# What shape does a propeller blade take under a rolling shutter?

**Question.** An aircraft propeller turns at 2400 rpm, and I film it along its axis with a phone whose sensor reads one row after another. What curve does a thin, straight, radial blade leave in a single frame? Where can that curve fold back, and where can pieces of blade appear that are not attached to the hub?

## Answer

In short: at distance $r$ from the hub, the blade appears at the angles $\varphi$ that solve

$$\varphi-\frac{\omega r}{u}\sin\varphi=\varphi_0 .$$

Here $\omega$ is the rotation rate, $u$ is the speed of the scan in the image plane, and $\varphi_0$ is the blade angle when the row through the hub is read. All folds lie on the straight line $x=u/\omega$. Inside the circle $r=u/\omega$ there are neither folds nor detached pieces.

### Premises and conventions

All lengths are measured in the image plane, on the sensor.

1. The hub's image is the origin. The $y$ axis points along the scan. The $x$ axis points to the side on which the blades move along the scan, so the rotation runs from $+x$ towards $+y$ and $\omega>0$. Angles are measured from $+x$ in that sense.
2. The propeller is viewed along its axis, so its image rotates rigidly at the constant rate $\omega$.
3. Each row is exposed for an instant. The row at height $y$ is exposed at $t=y/u$, with constant $u>0$, and the scan covers the whole propeller disc.
4. The blade is a line of zero width from the hub to the radius $R$.

Adding $2\pi$ to $\varphi_0$ describes the same blade, so I take $-\pi<\varphi_0\le\pi$.

### Step 1: the equation of the image

At time $t$ the blade points in the direction

$$\varphi=\varphi_0+\omega t .$$

I keep this angle unwound, without reducing it modulo $2\pi$. The blade point at radius $r$ then has height $r\sin\varphi$. It is recorded if the row being exposed has that height:

$$r\sin\varphi=ut .$$

Inserting $t=r\sin\varphi/u$ into the first relation gives

$$\boxed{\;\varphi-k\sin\varphi=\varphi_0,\qquad k=\frac{\omega r}{u}\;}$$

This is Kepler's equation $E-e\sin E=M$ with $E=\varphi$, $e=k$ and $M=\varphi_0$, except that $k$ may exceed 1.

Different real solutions at the same $r>0$ are different points of the image. A point of the image has one height, hence one exposure time $t$, hence one unwound angle $\varphi_0+\omega t$. Counting image points on a circle therefore means counting real roots.

### Step 2: one image point per radius up to $r=u/\omega$

Let $f(\varphi)=\varphi-k\sin\varphi$. Its derivative is

$$f'(\varphi)=1-k\cos\varphi .$$

For $k<1$ this is at least $1-k>0$. For $k=1$ it is non-negative and vanishes only at the isolated points $\varphi=2\pi m$. In both cases $f$ increases strictly from $-\infty$ to $+\infty$, so $f(\varphi)=\varphi_0$ has exactly one root. Each circle with $0<r\le u/\omega$ thus carries exactly one image point of the blade.

### Step 3: the pieces of the curve

Take $0<\varphi_0<\pi$ first. If $\sin\varphi=0$, the boxed equation requires $\varphi=\varphi_0$, which contradicts $\sin\varphi_0>0$. So $\sin\varphi\neq0$ on the whole curve, and the equation can be solved for the radius:

$$r(\varphi)=\frac{u}{\omega}\,\frac{\varphi-\varphi_0}{\sin\varphi}.$$

A radius must be positive away from the hub, so $\varphi-\varphi_0$ and $\sin\varphi$ must have the same sign. This leaves the following intervals:

- the main interval $(\varphi_0,\pi)$;
- the intervals $(2\pi m,\,2\pi m+\pi)$ for $m=1,2,\dots$;
- the intervals $(2\pi m-\pi,\,2\pi m)$ for $m=0,-1,-2,\dots$

To see how the radius varies on each of them, differentiate:

$$\frac{dr}{d\varphi}=\frac{u}{\omega}\,\frac{g(\varphi)}{\sin^2\varphi},\qquad g(\varphi)=\sin\varphi-(\varphi-\varphi_0)\cos\varphi .$$

The two cosine terms in $g'$ cancel, which leaves

$$g'(\varphi)=(\varphi-\varphi_0)\sin\varphi>0$$

on all the listed intervals. So $g$ increases on each of them.

**Main interval.** At its start $g(\varphi_0)=\sin\varphi_0>0$, so $g>0$ throughout. The radius grows steadily from 0 at $\varphi_0$ to infinity as $\varphi\to\pi$. This piece is attached to the hub and has no fold.

**Every other interval.** At a multiple of $\pi$, $g(j\pi)=-(-1)^j(j\pi-\varphi_0)$. Inserting the end points shows that $g$ is negative at the start and positive at the end of each interval. It therefore has exactly one zero. The radius comes in from infinity, reaches one minimum and returns to infinity.

Different pieces share no point, because each image point has one unwound angle. Cutting at $r\le R$ leaves the main piece as one arc from the hub. Each other piece either lies wholly outside the disc, touches the rim at its minimum, or leaves one arc inside. Such an arc is a detached piece of blade, and its point nearest the hub is a fold: two image points on a circle merge there and vanish as the circle shrinks.

### Step 4: the folds lie on a straight line

At a fold $g=0$, that is, $\sin\varphi=(\varphi-\varphi_0)\cos\varphi$. The boxed equation gives $\varphi-\varphi_0=k\sin\varphi$, so

$$\sin\varphi\,(1-k\cos\varphi)=0 .$$

Since $\sin\varphi\ne0$, the bracket vanishes. With $k=\omega r/u$ this reads

$$\boxed{\;x=r\cos\varphi=\frac{u}{\omega}\;}$$

Because $\sin\varphi\neq0$, we have $r>|x|$, and the fold lies at $r>u/\omega$. As it is the innermost point of its piece, the whole detached piece lies at $r>u/\omega$.

The line also has a kinematic meaning. A blade point has the velocity component $d(r\sin\varphi)/dt=\omega r\cos\varphi=\omega x$ along the scan. On the fold line this equals $u$: the blade point and the exposed row move along $y$ at the same speed.

### Step 5: the remaining blade angles

For $-\pi<\varphi_0<0$, replace $(\varphi,\varphi_0)$ by $(-\varphi,-\varphi_0)$. The boxed equation keeps its form, $y$ changes sign and $x$ does not. The results carry over, with the same fold line.

For $\varphi_0=\pi$, the main piece is the straight ray $\varphi=\pi$, and the other intervals and their end-point signs stay as in Step 3.

For $\varphi_0=0$, the ray $\varphi=0$ is a solution at every $r$. The further solution $r=(u/\omega)\,\varphi/\sin\varphi$ on $(-\pi,\pi)$, continued to $r=u/\omega$ at $\varphi=0$, meets this ray at $x=u/\omega$, $y=0$. That piece is joined to the blade instead of being detached, and its turning point lies exactly at $r=u/\omega$.

### Step 6: which folds fall inside the disc

At a fold $\cos\varphi=1/k>0$, so write $\varphi=2\pi m+s\theta_m$ with $s=\pm1$ and $0<\theta_m<\pi/2$. Then $k=1/\cos\theta_m$, and the boxed equation becomes

$$\varphi_0=2\pi m-s(\tan\theta_m-\theta_m).$$

The function $\tan\theta-\theta$ has the derivative $\tan^2\theta$ and rises from 0 to infinity on $(0,\pi/2)$. For $\varphi_0\ne0$, each integer $m$ therefore gives exactly one fold:

$$\tan\theta_m-\theta_m=|\varphi_0-2\pi m|,\qquad r_m=\frac{u}{\omega\cos\theta_m},\qquad y_m=s\,\frac{u}{\omega}\tan\theta_m ,$$

where $s$ is the sign of $2\pi m-\varphi_0$.

Let $K=\omega R/u>1$. The fold lies inside the disc if $\theta_m<\arccos(1/K)$. Since $\tan\theta-\theta$ increases, this is equivalent to

$$|\varphi_0-2\pi m|<G,\qquad G=\sqrt{K^2-1}-\arccos\frac1K .$$

Each fold inside the disc adds two image points on the rim to the one from the main piece. A blade with $N$ such folds therefore shows $1+2N$ tips.

### Numerical illustration: the propeller at 2400 rpm

The rotation rate is $\omega=$ 251 rad/s. For a model phone sensor I assume a row pitch of 1 µm and a row time of 0.01 ms, so $u=$ 100 mm/s. I also assume an image radius $R=$ 1.2 mm and three blades with $\varphi_0=$ 40°, 160° and −80°.

The fold line is at

$$x=\frac{u}{\omega},\quad\text{with the value}$$

**0.398 mm** from the hub. The ratio is $K=$ 3.02, which gives $G=$ 1.61 rad. Since $G<\pi$ and $|\varphi_0-2\pi m|\ge\pi$ for $m\neq0$, only folds with $m=0$ can fall inside the disc. The condition is then $|\varphi_0|<G$, or $|\varphi_0|<$ 92.4°.

| Blade $\varphi_0$ | Fold height $y_0$ | Fold radius $r_0$ | Inside the disc? | Tips in the frame |
|---|---|---|---|---|
| 40° | −0.696 mm | 0.802 mm | yes | 3 |
| 160° | −1.64 mm | 1.69 mm | no | 1 |
| −80° | 1.03 mm | 1.11 mm | yes | 3 |

The second blade stays in one piece, and its tip appears at $\varphi=$ 175°. The other two each show a main piece and one detached piece. In this model frame, the three-bladed propeller has **seven blade tips and two detached pieces**, with both folds on the line $x=$ 0.398 mm.

The curve for the rim, $k=K=$ 3.02, rises, falls and rises again, whereas the curve for $k=1$, the circle $r=u/\omega$, never falls. Plotted is $\varphi_0=\varphi-k\sin\varphi$ against the unwound image angle, so each crossing with a blade's horizontal line is one image point on that circle. The line of the first blade, at 40°, crosses the rim curve three times and that of the second, at 160°, only once, while each crosses the $k=1$ curve once.

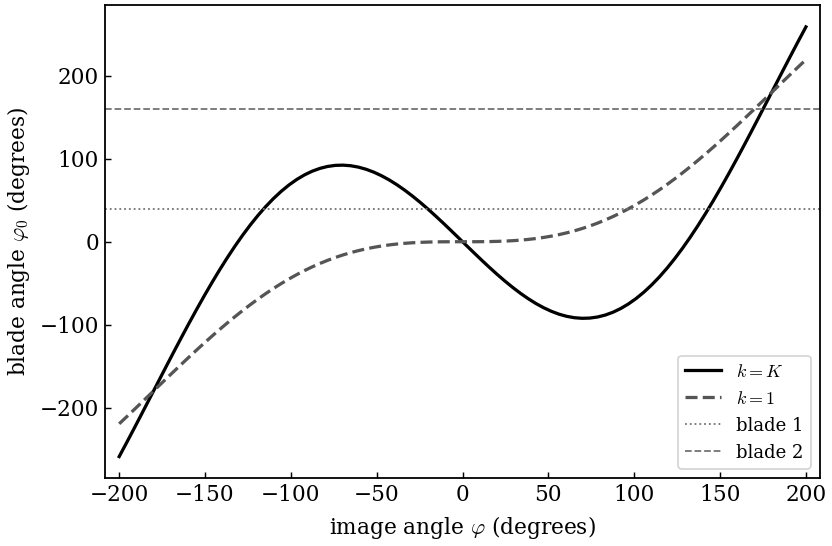

